# Upper bound on the refractive-index sensitivity of a dielectric resonator

The resonance wavelength of an optical resonator depends on the refractive index $n_c$ of the medium that surrounds or fills it. The bulk sensitivity to that medium is defined as

$$S=\frac{d\lambda}{dn_c},\tag{1}$$

where $\lambda$ is the vacuum wavelength of the resonance. Its unit is nanometres per refractive index unit, nm/RIU. We derive from Maxwell's equations that $S=\lambda f_c/n_c$, where $f_c$ is the fraction of the mode's electric energy in the sensed medium, and from this that $S$ cannot exceed $\lambda/n_c$.

## 1. Premises and conventions

We use SI units and complex field amplitudes with the time factor $e^{-i\omega t}$. An asterisk denotes the complex conjugate, and $k=\omega/c=2\pi/\lambda$ is the vacuum wavenumber. The mode lives in a domain $V$ divided into regions $V_j$, of which $V_c$ holds the sensed medium.

1. **Materials.** Each region is linear, isotropic, nonmagnetic and lossless, with a real index $n_j>0$. The relative permittivity is $\varepsilon=n_j^2$ in $V_j$. There are no free charges or currents inside $V$.
2. **No material dispersion.** The indices do not depend on frequency.
3. **Fixed geometry.** The index $n_c$ changes uniformly throughout $V_c$. The other indices stay constant and no interface moves.
4. **Bound mode.** The mode has a real frequency $\omega>0$ and a finite, nonzero energy. In each direction, $V$ ends on a perfectly conducting wall, or is periodic, or extends to infinity with exponentially decaying fields.
5. **One branch.** We follow one mode whose frequency and field are differentiable functions of $n_c$. The derivative of the field obeys the same outer boundary conditions as the field.

## 2. The mode equation in integral form

Under premise 1, Maxwell's curl equations are

$$\nabla\times\mathbf E=i\omega\mu_0\mathbf H,\qquad \nabla\times\mathbf H=-i\omega\varepsilon_0\varepsilon\,\mathbf E.\tag{2}$$

Taking the curl of the first, inserting the second and using $\mu_0\varepsilon_0=1/c^2$ gives, within each region,

$$\nabla\times\nabla\times\mathbf E=k^2\varepsilon\,\mathbf E.\tag{3}$$

At an interface, the tangential components of $\mathbf E$ and $\mathbf H$ are continuous.

Call a vector field $\mathbf F$ *admissible* if its tangential components are continuous at every interface and it obeys the outer boundary conditions of premise 4. The product rule for the divergence of a cross product reads

$$\nabla\cdot\left[\mathbf F^*\times(\nabla\times\mathbf E)\right]=(\nabla\times\mathbf F)^*\cdot(\nabla\times\mathbf E)-\mathbf F^*\cdot(\nabla\times\nabla\times\mathbf E).$$

Integrate this over each region and add the results. By the divergence theorem, the left side becomes a sum of surface integrals. Their integrands are built from the tangential components of $\mathbf F$ and of $\nabla\times\mathbf E=i\omega\mu_0\mathbf H$, and they add to zero for the following reasons:

- At an internal interface, both sets of tangential components are continuous and the two outward normals are opposite, so the contributions cancel.
- On a conducting wall, the tangential part of $\mathbf F$ is zero.
- On a pair of periodic faces, the fields are equal and the normals are opposite.
- At infinity, the fields decay exponentially.

The right side therefore integrates to zero as well. Inserting (3) gives

$$\int_V(\nabla\times\mathbf F)^*\cdot(\nabla\times\mathbf E)\,dV=k^2\int_V\varepsilon\,\mathbf F^*\cdot\mathbf E\,dV\tag{4}$$

for every admissible $\mathbf F$. The argument leaves the normal component of $\mathbf E$ free to jump at interfaces, so (4) holds for any polarisation and any index contrast.

## 3. Energy fractions

The mode field is itself admissible. Setting $\mathbf F=\mathbf E$ in (4) gives

$$\int_V|\nabla\times\mathbf E|^2\,dV=k^2\int_V\varepsilon|\mathbf E|^2\,dV.\tag{5}$$

For nondispersive media, the time-averaged electric and magnetic energies are

$$U_E=\frac{\varepsilon_0}{4}\int_V\varepsilon|\mathbf E|^2\,dV,\qquad U_H=\frac{\mu_0}{4}\int_V|\mathbf H|^2\,dV.$$

Since $|\nabla\times\mathbf E|^2=\omega^2\mu_0^2|\mathbf H|^2$, equation (5) states that $U_H=U_E$.

Define the electric-energy fraction of region $j$ as

$$f_j=\frac{\int_{V_j}n_j^2|\mathbf E|^2\,dV}{\int_V\varepsilon|\mathbf E|^2\,dV}.\tag{6}$$

Here $|\mathbf E|^2$ includes all three field components. The reference energy is $U_E$, which is half of the total stored energy. Every integrand is nonnegative because $n_j^2>0$, and the regions together make up $V$. Hence

$$0\le f_j\le1,\qquad \sum_j f_j=1.\tag{7}$$

## 4. The resonance shift

Equation (5) holds at every value of $n_c$ along the branch, so we may differentiate it. Let a dot denote $\partial/\partial n_c$ at a fixed point in space. The integration regions do not move, and the product rule gives

$$\begin{aligned}2\,\mathrm{Re}\int_V(\nabla\times\dot{\mathbf E})^*\cdot(\nabla\times\mathbf E)\,dV={}&2k\dot k\int_V\varepsilon|\mathbf E|^2\,dV+k^2\int_V\dot\varepsilon\,|\mathbf E|^2\,dV\\&+2k^2\,\mathrm{Re}\int_V\varepsilon\,\dot{\mathbf E}^*\cdot\mathbf E\,dV.\end{aligned}\tag{8}$$

The field $\dot{\mathbf E}$ describes how the mode changes shape. The tangential part of $\mathbf E$ is continuous across the same fixed interfaces for every $n_c$, so the tangential part of $\dot{\mathbf E}$ is continuous too. Together with premise 5, this makes $\dot{\mathbf E}$ admissible.

Equation (4) with $\mathbf F=\dot{\mathbf E}$ then shows that the left side of (8) equals the last term on the right. The change of shape drops out, and the two remaining terms give

$$\frac{\dot k}{k}=-\frac12\,\frac{\int_V\dot\varepsilon\,|\mathbf E|^2\,dV}{\int_V\varepsilon|\mathbf E|^2\,dV}.\tag{9}$$

By premise 3, $\dot\varepsilon$ is zero outside $V_c$. Inside $V_c$ it is $2n_c$, which we write as $(2/n_c)\,n_c^2$ to produce the numerator of (6). The factor 2 cancels the factor 1/2 in (9), leaving

$$\frac{\dot k}{k}=-\frac{f_c}{n_c}.$$

Finally, $\lambda=2\pi/k$ implies $\dot\lambda/\lambda=-\dot k/k$, so

$$\boxed{S=\frac{d\lambda}{dn_c}=\frac{\lambda f_c}{n_c}}\tag{10}$$

The mode field at one value of $n_c$ is thus enough to determine the slope of the resonance at that value.

## 5. The bound

Combining (10) with (7) gives, under premises 1 to 5,

$$\boxed{0\le S\le\frac{\lambda}{n_c}}\tag{11}$$

The lower limit says that raising the index cannot move a resonance to shorter wavelength. The upper limit contains neither the shape and size of the resonator nor the indices of its other materials. The ratio of a design's sensitivity to the upper limit is $f_c$.

### Equality

The upper limit is reached if and only if $f_c=1$, which means that the electric field vanishes outside the sensed medium. A cavity with perfectly conducting walls, completely filled with that medium, is such a case. There, (3) contains $k$ and $n_c$ through the product $kn_c$, and the wall condition contains neither. The product is therefore constant along a branch, so $\lambda\propto n_c$ and $S=\lambda/n_c$. No smaller bound can hold for the whole class of resonators defined by the premises.

### Sum rule

The derivation of (10) applies to any region, so $\partial\lambda/\partial n_j=\lambda f_j/n_j$. Multiplying by $n_j$ and summing with (7) gives

$$\sum_j n_j\frac{\partial\lambda}{\partial n_j}=\lambda.\tag{12}$$

Scaling gives the same result. Multiplying every index by a factor $s$ and dividing $k$ by $s$ leaves (3) unchanged, so $\lambda$ is a homogeneous function of degree one in the indices. Equation (12) is Euler's theorem for that function.

The index-weighted sensitivities are therefore nonnegative shares of a fixed total. At a given wavelength, a redesign that increases the share of the sensed medium decreases the combined share of the other materials by the same amount.

### Finite index steps

Equation (10) can be written as $d\ln\lambda/d\ln n_c=f_c$. Let the index rise from $n_c$ to $n_c+\Delta n$, with the premises holding throughout. Although $f_c$ may vary along the way, it stays between 0 and 1, so integration gives

$$0\le\ln\frac{\lambda+\Delta\lambda}{\lambda}\le\ln\frac{n_c+\Delta n}{n_c}.$$

Exponentiating and subtracting 1 yields

$$0\le\Delta\lambda\le\frac{\lambda}{n_c}\,\Delta n,\tag{13}$$

where $\lambda$ and $n_c$ are the starting values. The bound thus holds for a step of finite size as well as for the slope.

## 6. The ring in terms of effective and group index

We model a ring as a straight, uniform, lossless waveguide of length $L$, closed on itself by a periodic boundary condition. A guided mode varies along the axis as $e^{i\beta z}$ and satisfies premise 4. Periodicity requires $\beta L=2\pi m$ with a positive integer $m$. With the effective index $n_{\rm eff}=\beta/k$, this condition becomes

$$m\lambda=n_{\rm eff}(\lambda,n_c)\,L.\tag{14}$$

Following one resonance means holding $m$, and hence $\beta$, fixed. Differentiating (14) with respect to $n_c$ gives

$$mS=L\left(\frac{\partial n_{\rm eff}}{\partial\lambda}\,S+\frac{\partial n_{\rm eff}}{\partial n_c}\right).$$

Substitute $m=n_{\rm eff}L/\lambda$ and collect the terms in $S$. With the group index $n_g=d\beta/dk=n_{\rm eff}-\lambda\,\partial n_{\rm eff}/\partial\lambda$, taken to be positive, the result is

$$S=\frac{\lambda}{n_g}\,\frac{\partial n_{\rm eff}}{\partial n_c}.\tag{15}$$

Equations (10) and (15) describe the same shift, so

$$\frac{\partial n_{\rm eff}}{\partial n_c}=\frac{n_g}{n_c}\,f_c.\tag{16}$$

At fixed $f_c$, a larger group index increases the response of the effective index, but the same factor divides out in (15). The wavelength dependence of $n_{\rm eff}$ caused by the guide's geometry is therefore already contained in (10).

Because $|\mathbf E|^2$ does not vary along $z$, the length cancels from (6), and $f_c$ is a ratio of integrals over the cross-section. For a given cross-section, guided mode and resonance wavelength, a longer ring has the same sensitivity as a shorter one.

## 7. The role of premise 2

Replace premise 2 by the assumption that each index is a real, differentiable function $n_j(\lambda)$, and let the sensed change be a constant offset $\nu$ added to $n_c(\lambda)$. Now $S=d\lambda/d\nu$. Keep (6) as the definition of $f_j$, with the indices evaluated at the resonance.

The resonance is that of a nondispersive resonator whose indices have the values $n_j(\lambda)$. As it moves, every index changes with it, and the chain rule gives

$$S=\frac{\lambda f_c}{n_c}+\sum_j\frac{\lambda f_j}{n_j}\,\frac{dn_j}{d\lambda}\,S.$$

Introduce the material group indices $g_j=n_j-\lambda\,dn_j/d\lambda$. Solving for $S$ and using $\sum_jf_j=1$ gives

$$S=\frac{\lambda f_c/n_c}{\sum_j f_j\,g_j/n_j}.\tag{17}$$

If all $g_j$ are positive, the denominator is positive and at least as large as its term $f_cg_c/n_c$. It follows that

$$S\le\frac{\lambda}{g_c}.\tag{18}$$

Without dispersion, $g_j=n_j$ and these results reduce to (10) and (11). If $dn_c/d\lambda\le0$, then $g_c\ge n_c$, and (18) implies that $\lambda/n_c$ remains an upper bound.

## 8. Numerical illustration: a model nitride ring in isopropanol

### Model

Consider a model of a silicon nitride ring on oxide, immersed in isopropanol and resonant at 850 nm. It has these assumed, nondispersive parameters:

| Layer | Position | Assumed index |
|---|---|---|
| Oxide substrate | $x<0$ | $n_s$ = 1.45 |
| Nitride core | $0<x<a$ | $n_1$ = 2.0 |
| Liquid | $x>a$ | $n_c$ = 1.37 |

The assumed core thickness is $a$ = 150 nm. The guide is the periodic one of Section 6, with a cross-section that is uniform and periodic in the lateral direction $y$, so the model has neither sidewalls nor curvature. For each polarisation, $L$ is chosen to place a resonance at the stated wavelength. All results below belong to this model.

### Mode fields

Let $u(x)e^{i\beta z}$ stand for $E_y$ in the transverse-electric (TE) mode and for $H_y$ in the transverse-magnetic (TM) mode. With a prime denoting $d/dx$, equations (2) reduce in each layer to $u''+(k^2n_j^2-\beta^2)u=0$. Define

$$\kappa=\sqrt{k^2n_1^2-\beta^2},\qquad \gamma_j=\sqrt{\beta^2-k^2n_j^2}\quad(j=s,c).$$

The fundamental mode has the profile

$$u=\begin{cases}\cos\phi_s\;e^{\gamma_sx},&x<0,\\ \cos(\kappa x-\phi_s),&0<x<a,\\ \cos\phi_c\;e^{-\gamma_c(x-a)},&x>a.\end{cases}$$

Continuity of the tangential fields requires $u$ and $u'$ to be continuous for TE, and $u$ and $u'/\varepsilon$ for TM. Applying these conditions at both interfaces gives

$$G\equiv\kappa a-\phi_s-\phi_c=0,\qquad \phi_j=\arctan\frac{r_j\gamma_j}{\kappa},\tag{19}$$

with $r_j=1$ for TE and $r_j=n_1^2/n_j^2$ for TM. Solving (19) at the given $k$ fixes $\beta$.

### Energy integrals

Let $W_j$ be the integral of $n_j^2|\mathbf E|^2$ across layer $j$, up to a factor common to all layers, so that $f_j=W_j/(W_s+W_1+W_c)$. Across the core, $\cos^2(\kappa x-\phi_s)$ integrates to $a/2+\sigma$ and $\sin^2(\kappa x-\phi_s)$ to $a/2-\sigma$, where

$$\sigma=\frac{\sin2\phi_s+\sin2\phi_c}{4\kappa}.$$

For TE the integrand is $n_j^2u^2$, which gives

$$W_1=n_1^2\left(\frac a2+\sigma\right),\qquad W_j=\frac{n_j^2\cos^2\phi_j}{2\gamma_j}\quad(j=s,c).\tag{20}$$

For TM, (2) gives $\mathbf E=i\,\nabla\times\mathbf H/(\omega\varepsilon_0\varepsilon)$, with components along both $x$ and $z$. The integrand is then proportional to $(\beta^2u^2+u'^2)/n_j^2$, which gives

$$W_1=\frac{(\beta^2+\kappa^2)\,a/2+(\beta^2-\kappa^2)\,\sigma}{n_1^2},\qquad W_j=\frac{(\beta^2+\gamma_j^2)\cos^2\phi_j}{2\gamma_jn_j^2}\quad(j=s,c).\tag{21}$$

### Results

We evaluate the sensitivity in three ways:

- **Energy route:** insert $f_c$ from (20) or (21) into (10).
- **Waveguide route:** use (15), with $n_g=-G_k/G_\beta$ and $\partial n_{\rm eff}/\partial n_c=-G_{n_c}/(kG_\beta)$. These follow by implicit differentiation of (19), and the subscripts on $G$ denote partial derivatives.
- **Direct route:** hold $\beta$ fixed, solve (19) for $k$ with the liquid index raised and lowered by 0.001, and form the central difference of $\lambda$.

| Quantity | TE | TM |
|---|---|---|
| Effective index $n_{\rm eff}$ | 1.642 | 1.524 |
| Group index $n_g$ | 1.893 | 1.726 |
| $\partial n_{\rm eff}/\partial n_c$ | 0.161 | 0.317 |
| Core fraction $f_1$ | 0.712 | 0.309 |
| Substrate fraction $f_s$ | 0.171 | 0.439 |
| Liquid fraction $f_c$ | 0.116 | 0.252 |
| $S$, energy route (nm/RIU) | 72.3 | 156.1 |
| $S$, waveguide route (nm/RIU) | 72.3 | 156.1 |
| $S$, direct route (nm/RIU) | 72.3 | 156.1 |
| Bound $\lambda/n_c$ (nm/RIU) | 620.4 | 620.4 |

The three routes agree for both polarisations. The TM mode places 2.16 times as large a fraction of its electric energy in the liquid as the TE mode, and its sensitivity is larger by that factor. In both modes the substrate holds more electric energy than the liquid.

The sensitivity $S$ from (10) is plotted against the core thickness $a$ for both fundamental modes, with the three indices held fixed and $L$ chosen at each thickness to keep the resonance at 850 nm. Over this range the TE sensitivity falls as the core thickens, while the TM sensitivity passes through a maximum at a thickness somewhat below the tabulated 150 nm. Both curves stay well below the bound of 620 nm/RIU, because most of the electric energy lies in the core and substrate at every thickness shown.

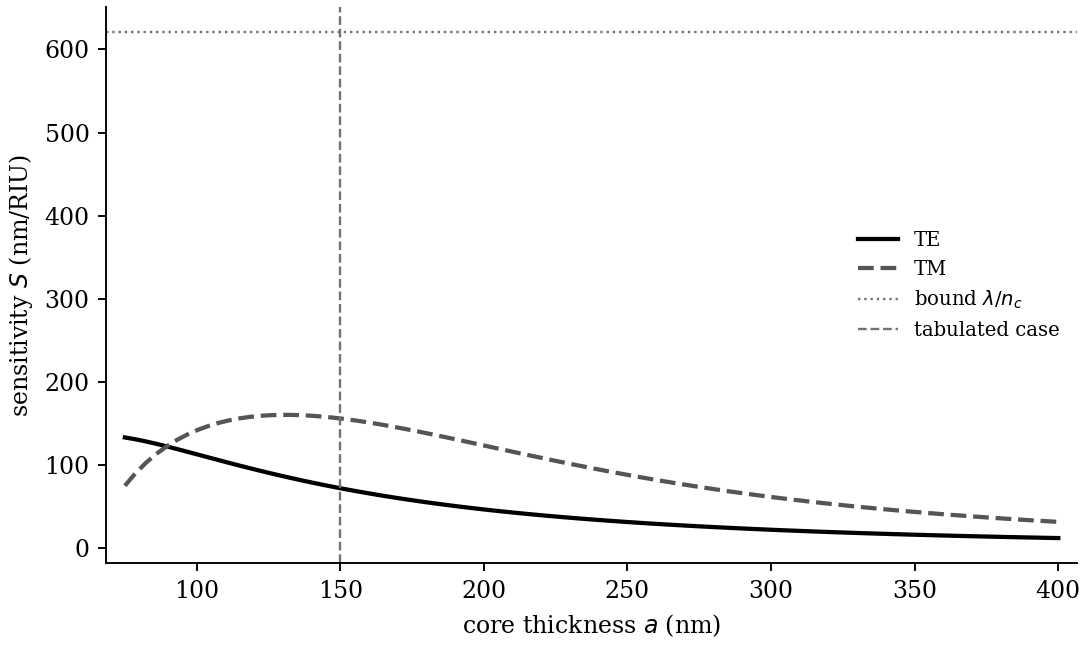

For a finite rise of 0.01 in the liquid index, solving (19) again at fixed $\beta$ gives shifts of 0.733 nm for TE and 1.59 nm for TM. Both lie below the limit of 6.20 nm set by (13).

The model's TM resonance reaches 25.2 % of the bound of 620 nm/RIU. At this wavelength and liquid index, no change of geometry or of core and substrate materials that keeps premises 1 to 5 can raise its sensitivity by more than a factor of 3.97.